# Getting K from one frequency when you have no phase data

Yes, your two magnitudes are enough, and you don't need the wire length or the plasmon velocity. I'm assuming the model behind these curves: a clean, uniform Luttinger wire with sharp contacts to non-interacting leads and no electron backscattering.

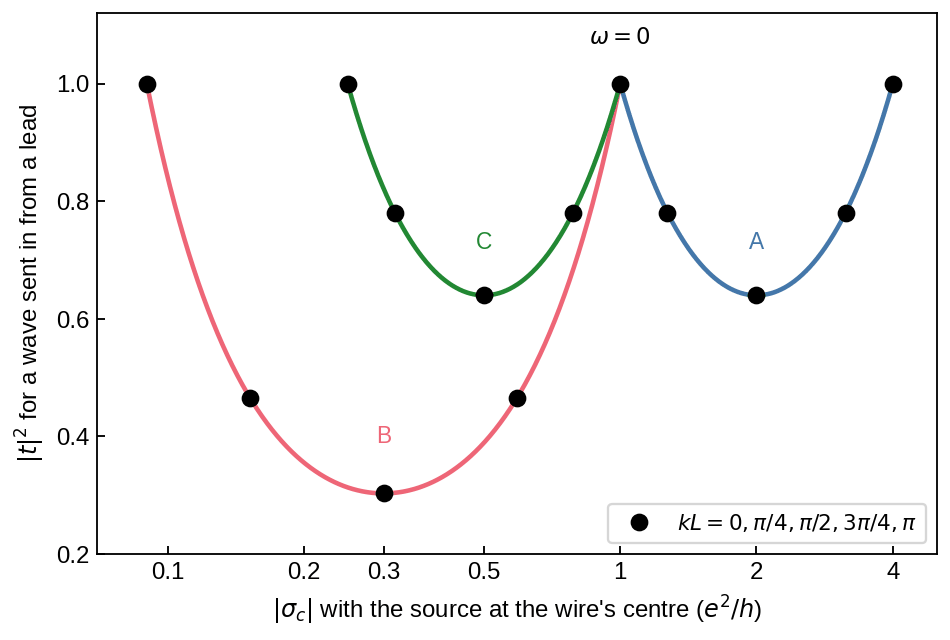

Each curve has one Luttinger parameter $K$. It starts at the shared $\omega=0$ point and runs outward as $kL$ grows to $\pi$ ($k$ is the plasmon wavenumber, $L$ the wire length).

**The link.** Write $s=|\sigma_c|$ in units of $e^2/h$, $\gamma=(1-K)/(1+K)$ for the plasmon reflection at a contact, and $z=e^{ikL}$. Summing the echoes gives

$$\sigma_c=K\,\frac{1+\gamma z}{1-\gamma z},\qquad |t|=\frac{1-\gamma^2}{|1-\gamma^2z^2|}.$$

Take the real part of the first and divide by its modulus. You get exactly the second:

$$\frac{\mathrm{Re}\,\sigma_c}{|\sigma_c|}=|t|.$$

So the lead experiment supplies the size of the phase angle that your centre-source experiment didn't record: $|t|^2=\cos^2(\arg\sigma_c)$.

**The number.** As $kL$ varies, $\sigma_c$ moves on a circle in the complex plane whose diameter runs along the real axis between $K^2$ and 1. Hence $s^2-(1+K^2)\,\mathrm{Re}\,\sigma_c+K^2=0$, and with $\mathrm{Re}\,\sigma_c=s|t|$,

$$K^2=\frac{s\,(|t|-s)}{1-s|t|}.$$

Try it on the marker halfway down the left side of B. I read $s\approx0.15$ and $|t|^2\approx0.47$, so $|t|\approx0.69$ and

$$K^2\approx\frac{0.15\times0.54}{1-0.15\times0.69}\approx0.090.$$

Take the root and look straight down from B's lowest marker: at $kL=\pi/2$, $|\sigma_c|$ equals $K$, so the two should agree. You got there from a different frequency, without locating the minimum.

**The decision.** If you had only the lead data, you could sweep to the minimum and use $|t|_{\min}=2K/(1+K^2)$. Put in the height where A bottoms out, then do the same for C. Both give the same pair of reciprocal roots, so transmission can't tell repulsion ($K<1$) from attraction ($K>1$). The centre source can: check which side of $|\sigma_c|=1$ your point lies on.

**Where to measure.** Stay away from the point where all three curves meet. There the formula becomes $0/0$, because the dc response is $e^2/h$ whatever the wire's $K$. The other top end of each curve is fine: transmission is perfect again, but $|\sigma_c|=K^2$. You do need $|\sigma_c|$ calibrated in absolute units, since an unknown gain would shift your point sideways onto another curve.